AVALANCHE MULTIPLICATION IN A p-i-n LAYER: BREAKDOWN, LIMITS AND SCALING

1. RESULT

The multiplying layer occupies 0 ≤ x ≤ W. Electrons drift towards x = W and holes towards x = 0. The ionisation coefficients α(x) and β(x) are the mean numbers of electron-hole pairs created per unit length by one electron and by one hole.

Premises: the problem is one-dimensional at steady bias; α and β are bounded, non-negative functions of position alone; no carrier recombines inside the layer; the created carriers do not alter the field.

Let M(x) be the mean total number of pairs that result from one pair released at x, the first pair included. Then

(1) M(x) = exp[−∫₀ˣ (α−β) dx′] / D,
 D = 1 − ∫₀ᵂ α(x′) exp[−∫₀ˣ′ (α−β) dx″] dx′.

A finite M requires D > 0. As ionisation is raised from zero, breakdown is the point where D first reaches zero. It is reached for all release positions at once.

For a uniform field define a = αW, k = β/α, ξ = x/W and δ = 1 − k. Then

(2) M(ξ) = δ exp(−δaξ) / [exp(−δa) − k],
(3) breakdown at a_b = ln(1/k)/(1−k), for k > 0.

Electron injection means ξ = 0 and gives Me = δ/[exp(−δa) − k]. Hole injection means ξ = 1 and gives Mh = Me exp(−δa). In the limit k → 1 both become M = 1/(1−a), with a_b = 1.

2. DIMENSIONAL ANALYSIS

In a uniform field M depends on α, β, W and x. Length is their one dimension, so three dimensionless groups remain: M = F(a, k, ξ). Halving W while doubling α and β leaves M unchanged at the same ξ.

Exchanging the roles of electrons and holes gives

(4) F(a, k, ξ) = F(ka, 1/k, 1−ξ).

Results for k > 1 therefore follow from those for k < 1.

3. REGIMES AND CROSSOVERS IN A UNIFORM FIELD

Small a. M(ξ) = 1 + a(1 − δξ) + O(a²). For electron injection, Me = 1 + a + (1+k)a²/2 + O(a³). The quadratic term equals the linear one at a = 2/(1+k). At k = 1 this crossover coincides with breakdown.

Close to breakdown. With Δ = a_b − a,
(5) Me = (δ/k)/[exp(δΔ) − 1] = 1/(kΔ) − δ/(2k) + O(Δ).
For k < 1 the pole law 1/(kΔ) passes into the exponential law (δ/k)exp(−δΔ) around Δ = 1/δ. This crossover lies at positive a if k < 1/e.

How far from breakdown does the pole law give way to the exponential law? The plot shows Me from equation (5) against Δ at fixed k = 0.01, together with the two laws. The full result follows the pole law at small Δ, runs between the two laws at Δ = 1/δ = 1.01, and joins the exponential law towards the right edge, where a approaches zero.

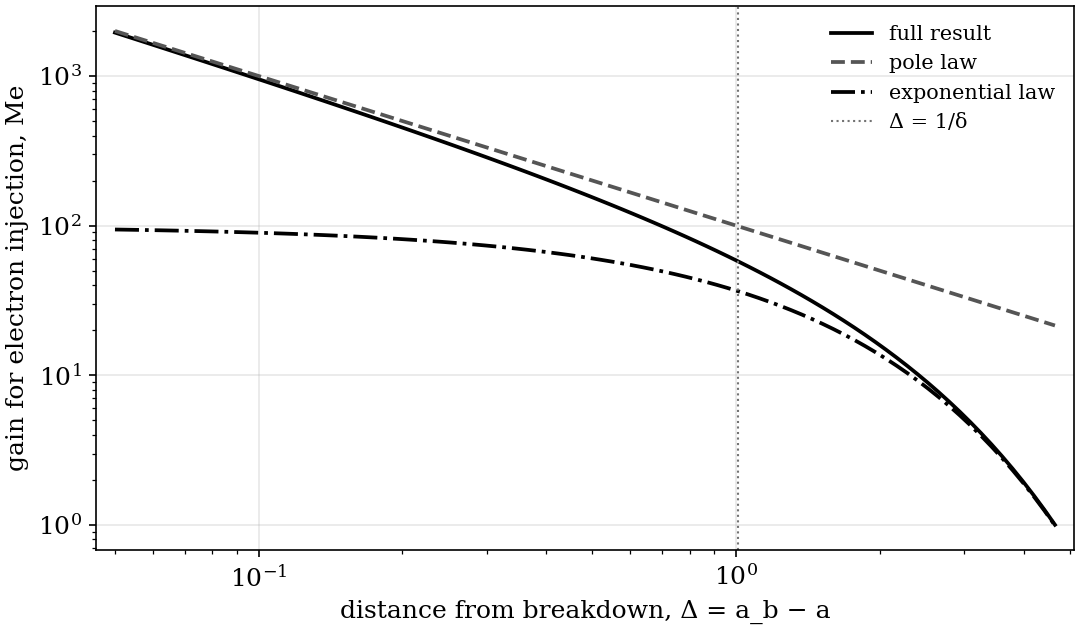

Small k at fixed a. Me = eᵃ[1 + k(eᵃ − 1 − a) + O(k²)]. The correction reaches one at a = ln(1/k) + o(1) as k → 0. Breakdown lies at a_b = ln(1/k)[1 + k + O(k²)], the same place to leading order. At k = 0, Me = eᵃ and no finite a gives breakdown.

k near 1.
(6) 1/Me = 1 − a + δa²/2 + O(δ²), a_b = 1 + δ/2 + O(δ²).
Write M₀ = 1/(1−a). The correction to 1/Me, relative to 1/M₀, is δa²M₀/2. Its magnitude reaches one at M₀ = 2/|δ| to leading order in δ. The form 1/(1−a) thus requires M₀ ≪ 2/|δ|.

Large k at fixed b = βW. Me = 1 + (eᵇ − 1)/k + O(1/k²). Breakdown occurs at b = k ln k/(k−1), which tends to ln k.

Position. M(ξ)/Me = exp(−δaξ) = 1 − δaξ + O(ξ²). The ratio changes by a factor e over the distance ξ = 1/(|δ|a). Below breakdown this distance can fit inside the layer if k < 1/e or k > e. At breakdown Mh/Me tends to k.

4. SCALING WITH VOLTAGE AND THICKNESS

Take the model α = A exp(−E₀/E), with E = V/W and the same k at every field. Let w = AW/a_b. If w > 1, breakdown occurs at

(7) E_b = E₀/L, V_b = E₀W/L, L = ln w.

If w ≤ 1, no finite field gives breakdown. Just above this limit E_b = E₀[1/(w−1) + 1/2 + O(w−1)]. The logarithmic slope is d ln V_b/d ln W = 1 − 1/L. For thick layers it approaches 1, with −1/L as the leading correction. The slope changes sign at L = 1, where W* = e·a_b/A and V_b has its minimum.

With v = 1 − V/V_b,

(8) a = a_b exp[−Lv/(1−v)].

Near breakdown Me ≈ 1/(k a_b L v). At k = 1 the next term follows: M = 1/(Lv) + 1/2 − 1/L + O(v). Far below breakdown, at k = 1, M = 1 + exp[−Lv/(1−v)] to leading order. The two regimes meet where the exponent has magnitude one, at v = 1/(1+L).

5. RESIDUAL DOPING AT k = 1

For k = 1, equation (1) gives M = 1/(1 − ∫₀ᵂ α dx) for any field profile. Let the layer be fully depleted with uniform net ionised density N and relative permittivity ε. Its field then varies linearly by qNW/(εε₀). At fixed voltage the mean field is Ē = V/W. Define r = qNW/(εε₀Ē) and m = E₀/Ē. Then

(9) ∫₀ᵂ α dx = a(1 + η), η = m(m−2)r²/24 to leading order in r,

where a is evaluated at Ē. The correction scales as N² at fixed W and V. For m > 2 it brings breakdown forward: the doped layer breaks down when M₀ = 1/η to leading order in η, with m = ln(AW).

6. NUMBERS FOR A GERMANIUM DIODE

The diode has W = 1000 nm at 300 K. The static dielectric constant of Ge is 16.2 (300 K, compiled by Ioffe Institute). The assumed model parameters are k = 1.1, A = 10⁷ cm⁻¹, E₀ = 1.5 × 10⁶ V/cm and N = 10¹⁵ cm⁻³. The gains and voltages below are results of this model.

Breakdown lies at a_b = 0.9531, against 1 for k = 1. The crossover gain 2/|δ| is 20.0. Gains at three values of a are:

a = 0.5: 1/(1−a) = 2.00; equation (6) without O(δ²) gives 2.05; Me = 2.05; Mh = 2.16.
a = 0.8: 1/(1−a) = 5.00; equation (6) gives 5.95; Me = 5.98; Mh = 6.48.
a = 0.9: 1/(1−a) = 10.0; equation (6) gives 16.8; Me = 17.2; Mh = 18.8.

In all three cases Me exceeds 1/(1−a), as the negative δ in equation (6) requires.

Equation (7) gives L = 6.96, E_b = 2.16 × 10⁵ V/cm and V_b = 21.6 V. The minimum of V_b lies at W* = 2.59 nm. At v = 0.01, equation (8) with equation (2) gives Me = 14.1, and the leading law gives 13.7.

For the doping estimate k is set to 1. At its uniform-field breakdown m = 6.91 and r = 0.0514, so η = 0.00374. The doped layer breaks down where the uniform-field formula still gives M₀ ≈ 268. This limit equals the crossover gain 2/|δ| at N = 3.66 × 10¹⁵ cm⁻³, to leading order.

7. PROOFS

Equation (1). The first electron travels from x to W and the first hole from x to 0. Each pair they create at x′ contributes M(x′) pairs in total, so

(10) M(x) = 1 + ∫₀ˣ βM dx′ + ∫ₓᵂ αM dx′.

Differentiation gives dM/dx = −(α−β)M, hence M(x) = M(0) exp[−∫₀ˣ (α−β) dx′]. Inserting this in (10) at x = 0 gives M(0)·D = 1, which is (1). Since M(0) ≥ 1, a finite solution requires D > 0. The exponential factor is finite and positive, so M diverges at every x when D → 0.

Equations (2) and (3). In a uniform field
D = 1 − [1 − exp(−δa)]/δ = [exp(−δa) − k]/δ.
This gives (2). The derivative dD/da = −exp(−δa) is negative, so D falls steadily from 1 and has a single zero, exp(−δa) = k. Its logarithm is (3). The limit δ → 0 gives D = 1 − a.

Equation (4). Replacing (a, k, ξ) by (ka, 1/k, 1−ξ) turns δa into −δa. Multiplying numerator and denominator of the new expression by k exp(−δa) restores (2).

Small a. Setting M = 1 under the integrals of (10) gives 1 + kaξ + a(1−ξ), the stated first order. Expanding D = 1 − a + δa²/2 + O(a³) and inverting gives the coefficient 1 − δ/2 = (1+k)/2 of a².

Equation (5). By (3), exp(−δa) = k exp(δΔ). Substitution in Me gives the closed form, and 1/(eᶻ−1) = 1/z − 1/2 + O(z) gives the expansion. The value a = 0 corresponds to δΔ = ln(1/k), which exceeds 1 for k < 1/e.

Small k. Write Me = (1−k)eᵃ/(e^(ka) − k eᵃ) and expand to first order in k. The crossover condition is eᵃ = 1/k + 1 + a, so a − ln(1/k) = ln[1 + k(1+a)], which tends to zero with k.

Equation (6). Expand D in δ at fixed a, and −ln(1−δ)/δ in δ. Since a → 1 at the crossover as δ → 0, the condition |δ|a²M₀/2 = 1 becomes M₀ = 2/|δ|.

Large k. With q = 1/k, Me = (1−q)/{1 − q exp[b(1−q)]}. Its expansion to first order in q gives the stated law.

Position. The ratio follows from (2). Below breakdown |δ|a < |ln k|, so |δ|a can exceed 1 if |ln k| > 1.

Equations (7) and (8). Setting AW exp(−E₀/E) = a_b gives (7), and E₀/E_b = L. Then ln(a/a_b) = −L(V_b/V − 1) = −Lv/(1−v). To first order in v, Δ = a_b L v, and (5) gives the leading law. Since V_b is proportional to w/ln w, its logarithmic slope is 1 − 1/ln w.

Equation (9). Write E = Ē[1 + r(ξ − 1/2)] and expand α to second order. The linear term averages to zero and (ξ − 1/2)² averages to 1/12. Since Ē²α″/α = m² − 2m, the relative correction is m(m−2)r²/24. Breakdown at a(1+η) = 1 gives 1 − a = η to leading order, hence M₀ = 1/η.